# Drain and source shares of the channel charge in saturation

**On the symbols.** The channel is n-type and uniform, with source at $x=0$ and drain at $x=L$. $V(x)$ is the channel potential relative to the source, $V_{ov}$ the gate overdrive, $W$ the gated width and $C$ the gate capacitance per area. In strong inversion the electron charge per area has magnitude

$$q = C\,(V_{ov}-V). \tag{1}$$

All charges below are magnitudes. Current is pure drift with constant mobility $\mu$, and $I$ counts electron charge moving towards the drain per unit time:

$$I = \mu W q\,\frac{\partial V}{\partial x}. \tag{2}$$

Saturation means $V(L)=V_{ov}$, hence $q(L)=0$. Any further drain voltage is taken to drop over zero length beyond $x=L$. Write $s=x/L$ and $u=V/V_{ov}$; both run from 0 to 1.

**On "assigned to the drain".** An electron in the channel carries no label, so the assignment needs a derivation. Charge conservation reads $\partial I/\partial x=-W\,\partial q/\partial t$. Integrate from the source:

$$I(x,t)=I(0,t)-W\int_0^x\frac{\partial q}{\partial t}\,dx'.$$

Now average over the channel. Exchanging the order of integration gives the charge at $x$ the weight $1-x/L$:

$$\frac1L\int_0^L I\,dx = I(0,t)-\frac{d}{dt}\,W\int_0^L\Big(1-\frac xL\Big)q\,dx .$$

By (2), the left side is $I_T=(\mu W/L)\int_0^{V(L)} q\,dV$, which depends on the instantaneous terminal voltages alone. Therefore

$$I(0,t)=I_T+\frac{dQ_S}{dt},\qquad I(L,t)=I_T-\frac{dQ_D}{dt},$$

$$Q_S=W\int_0^L\Big(1-\frac xL\Big)q\,dx,\qquad Q_D=W\int_0^L\frac xL\,q\,dx. \tag{3}$$

The two charges add up to the total $Q$. The quasi-static premise enters next: $q$ in (3) is replaced by the steady profile for the voltages of the moment.

## An attempt that is wrong

**Wrong from its first line; the answer below is false.** The charge (1) is known as a function of voltage, so the integrals (3) are taken over voltage. The potential rises from 0 to $V_{ov}$ along the length $L$, so the attempt sets

$$\frac xL=\frac{V}{V_{ov}}=u,\qquad dx=L\,du. \tag{4}$$

The integrals then give

$$Q^{\text{wrong}}=WLCV_{ov}\int_0^1(1-u)\,du=\tfrac12\,WLCV_{ov},$$

$$Q_D^{\text{wrong}}=WLCV_{ov}\int_0^1u(1-u)\,du=\tfrac16\,WLCV_{ov},$$

$$Q_S^{\text{wrong}}=WLCV_{ov}\int_0^1(1-u)^2\,du=\tfrac13\,WLCV_{ov}.$$

The false conclusion: one third of the charge belongs to the drain and two thirds to the source.

## The symptom

**On checking the current.** In the steady state $I$ must have the same value at every $x$. Put the linear potential into (2):

$$I^{\text{wrong}}(x)=\frac{\mu WCV_{ov}^2}{L}\Big(1-\frac xL\Big).$$

This current falls from $\mu WCV_{ov}^2/L$ at the source to zero at the drain. Electrons would enter the channel and never leave it, so the profile cannot be steady.

**On a check that misses the slip.** Let the drain voltage tend to zero at fixed overdrive. Then $q$ becomes uniform, and both the linear profile and the correct one give each terminal one half of the charge. Agreement in this limit says nothing about saturation.

## The faulty line

**On line (4).** The integrals after it are evaluated correctly; the fault is the map from voltage to position. A linear potential has a constant field. By (2), constant current requires the product of $q$ and the field to be constant, and $q$ falls towards the drain. The field must therefore rise towards the drain, and equal steps of voltage occupy unequal lengths.

## The mended derivation

**On finding position from voltage.** Hold $I$ constant in (2) and integrate from the source to the point where the potential is $V$:

$$I\,x=\mu WC\Big(V_{ov}V-\frac{V^2}{2}\Big).$$

At $x=L$, where $V=V_{ov}$, this gives $I=\mu WCV_{ov}^2/(2L)$. Dividing the two relations yields

$$\frac xL=2u-u^2=1-(1-u)^2,\qquad dx=2L(1-u)\,du. \tag{5}$$

Compared with (4), the length element has gained the factor $2(1-u)$. Its mean over $0\le u\le1$ is 1, so both maps fit the same channel length, and checking the end points does not reveal the slip. The factor exceeds 1 for $u<\tfrac12$, where the charge is high: the correct channel spends more of its length at high charge.

**On the profile itself.** Solving (5) for the charge gives

$$q=CV_{ov}\sqrt{1-\frac xL}.$$

The correct charge profile lies above the wrong one everywhere between source and drain, although the two meet at both ends. Plotted is the charge per area in saturation, in units of $CV_{ov}$, against $x/L$, once with the position from (5) and once with the faulty line (4).

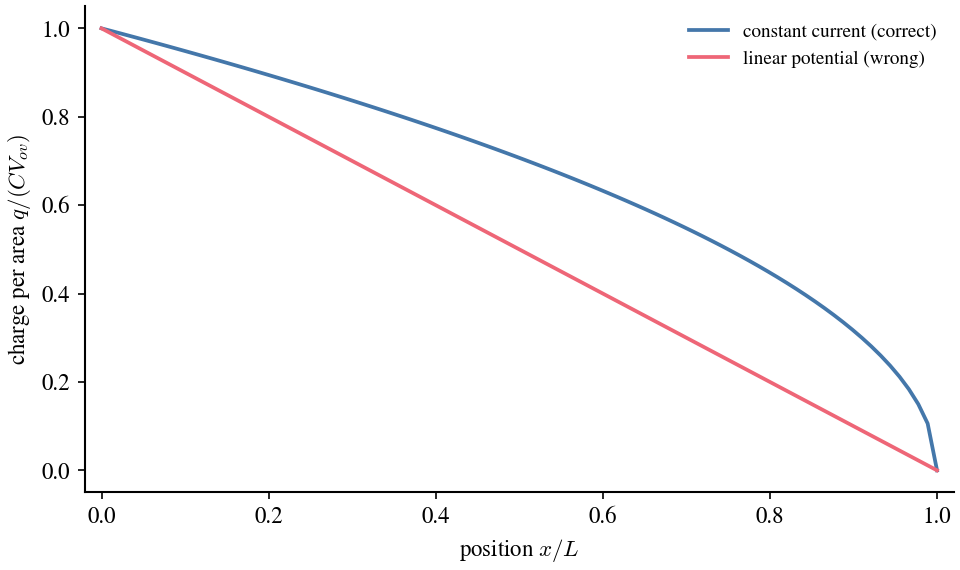

**On the three integrals.** With $p=1-u$, equations (3) and (5) give

$$Q=2WLCV_{ov}\int_0^1p^2\,dp=\tfrac23\,WLCV_{ov},$$

$$Q_D=2WLCV_{ov}\int_0^1(1-p^2)\,p^2\,dp=2\Big(\tfrac13-\tfrac15\Big)WLCV_{ov}=\tfrac4{15}\,WLCV_{ov},$$

$$Q_S=2WLCV_{ov}\int_0^1p^4\,dp=\tfrac25\,WLCV_{ov}.$$

Dividing by the total,

$$\boxed{\frac{Q_D}{Q}=\frac25,\qquad\frac{Q_S}{Q}=\frac35.}$$

This is the 40/60 partition, in percent, drain first.

**On the fraction 2/5 appearing twice.** It is the *source* charge in units of $WLCV_{ov}$, and the *drain* charge as a share of $Q$. The units differ by the factor $\tfrac23$.

## The size of the error in a nanosheet

**On the model device.** Take one gate-all-around sheet with a gate length of 500 nm and a sheet width of 30 nm. The assumed sheet thickness is 6 nm. The gate insulator has an assumed thickness of 1.5 nm and an assumed relative permittivity of 4; the assumed overdrive is 0.4 V. All four faces are given the same parallel-plate capacitance per area, so $W$ is the perimeter, 72 nm.

Charges are stated as numbers of electrons, $Q/e$, with $e$ the elementary charge:

| Charge | Linear position (wrong) | Constant current (correct) | Shortfall of the wrong value |
|---|---:|---:|---:|
| Total | 1061 | 1415 | 25.0 % |
| Drain | 354 | 566 | 37.5 % |
| Source | 707 | 849 | 16.7 % |

The electron numbers rest on the assumed parameters. The percentages do not, because $WLCV_{ov}$ cancels in each ratio.

**On why the drain fares worst.** The slip lowers the total and also shifts the partition towards the source. For the drain charge the two errors multiply: $\tfrac34$ from the total times $\tfrac56$ from the share leaves $\tfrac58$ of the correct value. For the source charge they partly compensate: $\tfrac34$ times $\tfrac{10}9$ leaves $\tfrac56$.

**On what a circuit would see.** Let the overdrive change slowly enough for the quasi-static premise, with the channel kept in saturation. The charging term in the drain current is then $-dQ_D/dt=-\tfrac4{15}WLC\,dV_{ov}/dt$. The slip replaces $\tfrac4{15}$ by $\tfrac16$, so this term is too small by the same 37.5 % as the drain charge.